# Two matching radii, one level count

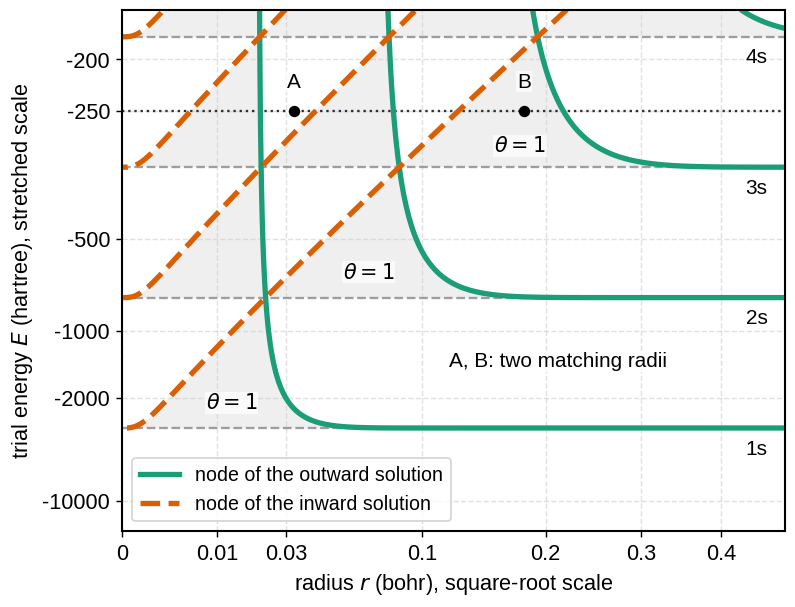

An electron in the field of a bare point nucleus with $Z=74$ obeys the radial Dirac equation; only s states are considered. At trial energy $E$, one solution is integrated outward from the nucleus and another inward from large $r$. They meet at a matching radius $r_m$. The number of levels below $E$ is

$$N=n_{\rm out}+n_{\rm in}+\theta .$$

Here $n_{\rm out}$ counts nodes of the outward solution's large component $P$ at $r<r_m$, and $n_{\rm in}$ those of the inward solution at $r>r_m$. In the grey regions $\theta=1$, elsewhere $\theta=0$.

**(a)** Find the three terms of $N$ at A and at B.

**(b)** A program searching for 3s omits $\theta$. It calls a trial energy too high if $n_{\rm out}+n_{\rm in}\ge3$, and too low otherwise. For each of the two matching radii, which energies between 3s and 4s does it misjudge?

## Solution

**(a)** Follow the dotted line. Count teal crossings to the left of the point and orange crossings to its right, then check the shading:

| | $n_{\rm out}$ | $n_{\rm in}$ | $\theta$ | $N$ |
|---|---|---|---|---|
| A | 1 | 2 | 0 | 3 |
| B | 2 | 0 | 1 | 3 |

The terms differ, but the sum does not. Each curve crossed between A and B changes one node count by one, while $\theta$ changes by one the opposite way.

**(b)** Now move vertically, at fixed $r_m$. The program fails wherever this path is grey: the true count is 3, but the nodes supply only 2. Both ranges start at the 3s line. Below A, the grey ends at the orange curve, near $-280$ hartree. Through B, it continues up to about $-190$ hartree, almost to 4s.

So at $-250$ hartree the program judges correctly with A's radius, but with B's it stores a lower bound that lies above 3s, and the level is shut out of the bracket. When $E$ passes a level, $\theta$ registers it at once; a node reaches $r_m$ only later. The matching radius sets how much later.